\section*{Minority injection at high current in a Schottky contact}

For a metal contact on $n$-type semiconductor under forward bias, the injection ratio is
\begin{equation}
\gamma=\frac{J_p}{J_n}.
\end{equation}
When drift carries the holes, their density is small against the doping, and $J_n\gg J_s$,
\begin{equation}
\boxed{\;\gamma\simeq\frac{\mu_p}{\mu_n}\,\frac{n_i^2}{N_D^2}\,\frac{J_n}{J_s}\;}
\label{main}
\end{equation}
Here $J_s$ is the saturation current density of the electrons, $n_i$ the intrinsic density, $N_D$ the donor density, and $\mu_n,\mu_p$ are the mobilities.

\subsection*{1. Conventions and premises}

The axis $x$ points from the metal into the semiconductor. The space-charge layer occupies $-w<x<0$ and the neutral region $0<x<L$. Current densities are positive along $+x$. Under forward bias holes move along $+x$ and electrons along $-x$, so $J_n$ and $J_p$ are both positive. The elementary charge is $q>0$. Energies are measured from the Fermi level of the metal, and $\phi_B$ is the electron barrier as an energy.

\begin{enumerate}
\item The state is steady and one-dimensional, without recombination in $-w<x<L$. Hence $J_n$ and $J_p$ do not depend on $x$.
\item Both carriers obey Boltzmann statistics. The mobilities are constant, and $D=\mu kT/q$ for each carrier.
\item The donors are fully ionized and the region $0<x<L$ is quasi-neutral: $n=N_D+p$.
\item The bands fall from the interface to $x=0$. The hole quasi-Fermi level in the layer equals the metal Fermi level.
\item The interface exchanges electrons with the metal at a velocity $v_R$: $J_n=qv_R(n_s-n_{s0})$, where $n_s$ is the electron density at $x=-w$ and $n_{s0}=N_Ce^{-\phi_B/kT}$ its equilibrium value.
\item The far contact at $x=L$ holds $np=n_i^2$.
\end{enumerate}

\subsection*{2. Electron current and the product $np$}

Let $F_n$ be the electron quasi-Fermi level and $\Phi=e^{F_n/kT}$. In the layer
\begin{equation}
n=N_Ce^{-E_C/kT}\,\Phi,\qquad J_n=\mu_n n\frac{dF_n}{dx}.
\end{equation}
Since $dF_n/dx=kT\,\Phi'/\Phi$, the factor $\Phi$ cancels:
\begin{equation}
\frac{d\Phi}{dx}=\frac{J_n}{\mu_n kT N_C}\,e^{E_C/kT}.
\label{phi}
\end{equation}
At the interface $n_s=n_{s0}\Phi(-w)$, so premise 5 gives
\begin{equation}
\Phi(-w)=1+\frac{J_n}{qv_Rn_{s0}}.
\end{equation}
Integrate \eqref{phi} from $-w$ to $0$ and use $1/N_C=e^{-\phi_B/kT}/n_{s0}$:
\begin{equation}
\Phi(0)=1+\frac{J_n}{qn_{s0}v_c},\qquad
\frac1{v_c}=\frac1{v_R}+\frac{q}{\mu_nkT}\int_{-w}^{0}e^{(E_C-\phi_B)/kT}\,dx .
\end{equation}
The collection velocity $v_c$ contains both emission at the interface and transport through the layer. With
\begin{equation}
J_s=qv_cN_Ce^{-\phi_B/kT}
\label{js}
\end{equation}
this is the diode law in the form
\begin{equation}
\Phi(0)=1+\frac{J_n}{J_s}.
\label{diode}
\end{equation}

At $x=0$ the hole quasi-Fermi level is zero by premise 4. The densities there, $n_0$ and $p_0$, therefore satisfy
\begin{equation}
n_0p_0=n_i^2\,\Phi(0)=n_i^2\left(1+\frac{J_n}{J_s}\right),
\qquad n_i^2=N_CN_Ve^{-E_g/kT}.
\label{np}
\end{equation}

The bands must still fall towards $x=0$. From $n_0=N_Ce^{-E_C(0)/kT}\Phi(0)$ and \eqref{js},
\begin{equation}
\phi_B-E_C(0)=kT\ln\frac{qv_cn_0}{J_n+J_s}.
\label{bend}
\end{equation}
Premise 4 thus requires $J_n+J_s<qv_cn_0$.

\subsection*{3. Transport in the neutral region}

With the field $\mathcal E$, the two current equations are
\begin{align}
\frac{J_p}{q\mu_p}&=p\,\mathcal E-\frac{kT}{q}\frac{dp}{dx},\label{jp}\\
\frac{J_n}{q\mu_n}&=(N_D+p)\,\mathcal E+\frac{kT}{q}\frac{dp}{dx}.\label{jn}
\end{align}
The second uses $dn/dx=dp/dx$, which follows from quasi-neutrality and uniform doping. Adding them removes the gradient:
\begin{equation}
\mathcal E=\frac{J_n/(q\mu_n)+J_p/(q\mu_p)}{N_D+2p}.
\end{equation}
Insert this into \eqref{jp} and define
\begin{equation}
y=\frac p{N_D},\qquad r=\frac{\mu_n}{\mu_p}\gamma,\qquad
\ell=\frac{\mu_nkTN_D}{J_n},\qquad \xi=\frac x\ell .
\end{equation}
The result is one equation for the hole profile:
\begin{equation}
\frac{dy}{d\xi}=\frac{y-r(1+y)}{1+2y}.
\label{ode}
\end{equation}
The length $\ell$ is the distance over which the field $J_n/(q\mu_nN_D)$ drops a potential $kT/q$.

Write $y_0=p_0/N_D$, $y_L=p(L)/N_D$ and $u=L/\ell$. For $J_n>0$, \eqref{np} and premise 6 give $y_0>y_L$. The right side of \eqref{ode} depends on $y$ alone, so a solution cannot cross a zero of it, and $y$ falls monotonically. Separation of variables gives
\begin{equation}
u=\int_{y_L}^{y_0}\frac{1+2y}{r(1+y)-y}\,dy .
\label{u}
\end{equation}
For $r<1$ the integral is elementary:
\begin{equation}
u=\frac{1+r}{(1-r)^2}\ln\frac{r(1+y_L)-y_L}{r(1+y_0)-y_0}-\frac{2(y_0-y_L)}{1-r}.
\label{closed}
\end{equation}

\subsection*{4. The drift limit}

The denominator in \eqref{u} must be positive up to $y_0$. Hence
\begin{equation}
r>\rho,\qquad \rho=\frac{y_0}{1+y_0}.
\end{equation}
An upper bound follows from the same integral.

If $r\ge1$, the denominator is at least 1, so $u\le y_0+y_0^2$. A region with $u>y_0(1+y_0)$ therefore has $r<1$.

If $r<1$, the denominator decreases with $y$. Its least value, at $y_0$, is $(1+y_0)(r-\rho)$. Therefore
\begin{equation}
u\le\frac{y_0(1+y_0)}{(1+y_0)(r-\rho)}
\quad\Longrightarrow\quad
0<r-\rho\le\frac{y_0}{u}.
\label{bound}
\end{equation}
At fixed $y_0$, $r\to\rho$ as $u\to\infty$. In this limit the gradient at $x=0$ vanishes by \eqref{ode}, and drift carries the holes there:
\begin{equation}
\gamma=\frac{\mu_p}{\mu_n}\,\frac{p_0}{N_D+p_0}.
\label{drift}
\end{equation}
The same ratio follows from dividing $J_p=q\mu_pp_0\mathcal E$ by $J_n=q\mu_nn_0\mathcal E$.

\subsection*{5. Closing the result with the diode law}

Set
\begin{equation}
g=\frac{n_i^2}{N_D^2}\left(1+\frac{J_n}{J_s}\right).
\end{equation}
Equation \eqref{np} with $n_0=N_D+p_0$ becomes $y_0(1+y_0)=g$. Its positive root is
\begin{equation}
y_0=\frac{2g}{1+\sqrt{1+4g}}.
\label{root}
\end{equation}
Since $y_0=g/(1+y_0)$, \eqref{drift} takes the form
\begin{equation}
\gamma=\frac{\mu_p}{\mu_n}\,\frac{n_i^2}{N_D^2}\,
\frac{1+J_n/J_s}{(1+p_0/N_D)^2}.
\label{full}
\end{equation}
Two limits give \eqref{main}:
\begin{itemize}
\item $J_n\gg J_s$ replaces $1+J_n/J_s$ by $J_n/J_s$.
\item $p_0\ll N_D$ replaces the denominator by 1.
\end{itemize}
The condition on the holes is $p_0\ll N_D$, which is stronger than $p_0<N_D$. Replacing the denominator by 1 overestimates $\gamma$ by the factor $(1+p_0/N_D)^2$.

\subsection*{6. Where the linear law begins and ends}

For $y\ll1$ and $r\ll1$, \eqref{ode} reduces to $dy/d\xi=y-r$. Its solution is
\begin{equation}
y=r+(y_0-r)e^{\xi}.
\end{equation}
The condition $y(u)=y_L$ fixes
\begin{equation}
r=\frac{y_0-y_Le^{-u}}{1-e^{-u}}.
\end{equation}
At this order $y_0=(n_i^2/N_D^2)(1+J_n/J_s)$ and $y_L=n_i^2/N_D^2$, so
\begin{equation}
\gamma=\frac{\mu_p}{\mu_n}\frac{n_i^2}{N_D^2}
\left[1+\frac{J_n/J_s}{1-e^{-u}}\right],\qquad
u=\frac{J_nL}{\mu_nkTN_D}.
\label{low}
\end{equation}
For $u\to0$ the bracket tends to $1+\mu_nkTN_D/(LJ_s)$. At fixed $J_s$ this does not depend on current: $J_p$ grows in proportion to $J_n$. For $u\gg1$ the bracket becomes $1+J_n/J_s$, and the ratio itself grows with current.

The linear law therefore needs
\begin{equation}
J_n\gg J_s,\qquad
\frac{\mu_nkTN_D}{L}\ll J_n\ll J_s\frac{N_D^2}{n_i^2}.
\label{window}
\end{equation}
Beyond the upper end, \eqref{drift} keeps the drift ratio below $\mu_p/\mu_n$.

The scaling statements also need constant coefficients. At fixed $N_D$, $\gamma\propto J_n$ if $J_s$ does not change with bias, which means constant $\phi_B$ and $v_c$. At fixed $J_n$, $\gamma\propto N_D^{-2}$ if $J_s$ and $\mu_p/\mu_n$ do not change with doping.

Substituting \eqref{js} and $n_i^2$ into \eqref{main} shows the role of the barrier:
\begin{equation}
\gamma\simeq\frac{\mu_p}{\mu_n}\,
\frac{N_Ve^{-(E_g-\phi_B)/kT}}{qv_cN_D^2}\,J_n .
\label{barrier}
\end{equation}
The density $N_C$ cancels. At fixed $J_n$ and $v_c$, a higher electron barrier raises the injection ratio by the Boltzmann factor of the lower hole barrier $E_g-\phi_B$.

\subsection*{7. Numerical illustration: a model of PtSi on $n$-Si}

The temperature is 300 K, the doping 10¹⁵ cm$^{-3}$, and the electron current density 100 A/cm$^2$. The compiled gap of Si at this temperature is 1.12 eV (Wing 2021). The other parameters of the model are assumed:
\begin{itemize}
\item electron barrier 0.85 eV and collection velocity 2 × 10⁶ cm/s;
\item effective densities of states $N_C=$ 2.8 × 10¹⁹ cm$^{-3}$ and $N_V=$ 2.6 × 10¹⁹ cm$^{-3}$;
\item mobilities $\mu_n=$ 1400 and $\mu_p=$ 450 cm$^2$/(V\,s);
\item length of the neutral region 10000 nm.
\end{itemize}

\textbf{Diode law.} Equations \eqref{np} and \eqref{js} give $n_i=$ 1.06 × 10¹⁰ cm$^{-3}$ and $J_s=$ 4.72 × 10⁻⁸ A/cm$^2$. Thus $J_n/J_s=$ 2.12 × 10⁹.

\textbf{Drift condition.} The length $\ell$ is 580 nm, so $u=$ 17.2. Solving \eqref{closed} for $r$ at this $u$ gives a relative excess $(r-\rho)/\rho$ of 2.1 × 10⁻⁵. The drift limit applies.

\textbf{Hole density.} The parameter is $g=$ 0.236, and \eqref{root} gives $p_0/N_D=$ 0.197. The holes stay below the doping. The current window \eqref{window} runs from 5.80 to 423 A/cm$^2$.

\textbf{Injection ratio.} The linear law \eqref{main} gives
\[
\gamma_{\mathrm{lin}}=\text{0.0759}.
\]
The density correction in \eqref{full} divides this by 1.43:
\[
\gamma=\text{0.0530}.
\]
The corresponding hole current density is 5.30 A/cm$^2$.

\textbf{Check of the layer premises.} By \eqref{bend} the remaining band bending is 34.8 meV, which is positive as required.

The hole quasi-Fermi level was taken as flat in the layer. Its rise follows from $J_p=\mu_pp\,dF_p/dx$. Since $p\ge p_0$ there, and since \eqref{drift} gives $J_p/(\mu_pp_0)=J_n/(\mu_nn_0)$,
\begin{equation}
\frac{F_p(0)}{kT}\le\frac{J_nw}{\mu_nn_0kT}\le\frac w\ell .
\end{equation}
For an assumed layer width of one Debye length, $w=\sqrt{\varepsilon_r\varepsilon_0kT/(q^2N_D)}$ with the compiled $\varepsilon_r=$ 11.7 (Ioffe Institute), $w$ is 129 nm and $w/\ell=$ 0.223. The product $n_0p_0$ is then lowered by at most 20 percent at the given $J_n$ and $J_s$. The values of $\gamma$ above are those of the model with a flat hole quasi-Fermi level.

Section 6 bounds the linear law \eqref{main} by the current window \eqref{window}. The plot compares this law with the full solution of \eqref{closed} and \eqref{root} as $J_n$ varies, in the same model with $N_D=$ 10¹⁵ cm$^{-3}$, $L=$ 10000 nm, $T=$ 300 K and all other parameters unchanged. The full ratio levels off above the linear law at low current, crosses it inside the window, and falls below it towards the upper end.

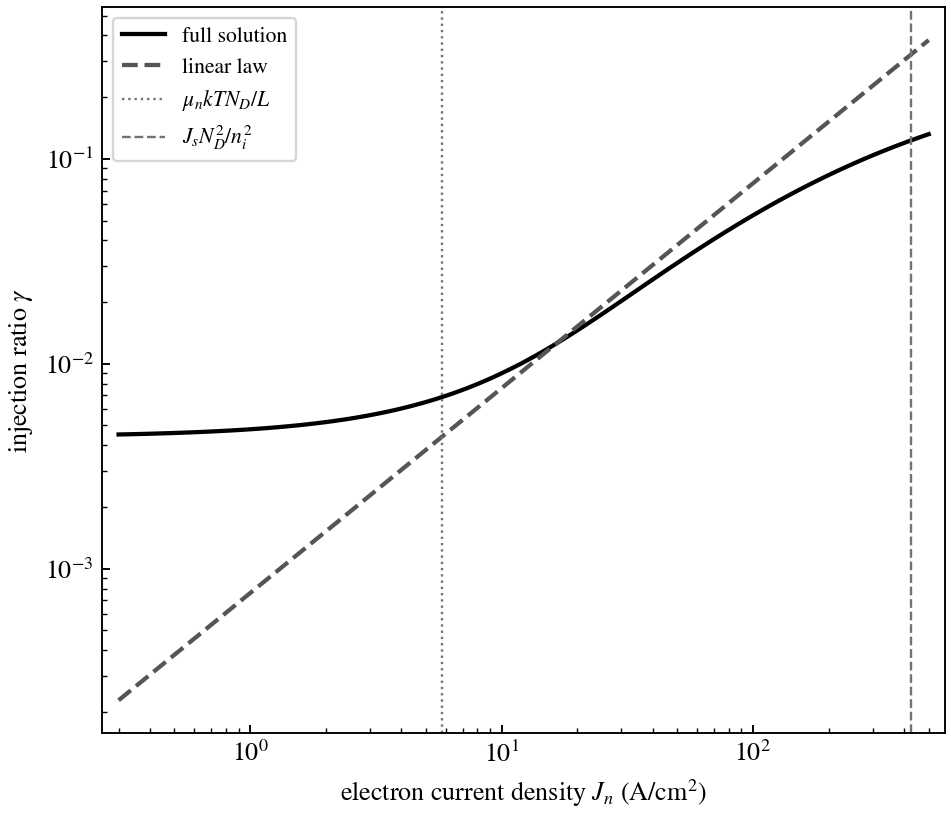

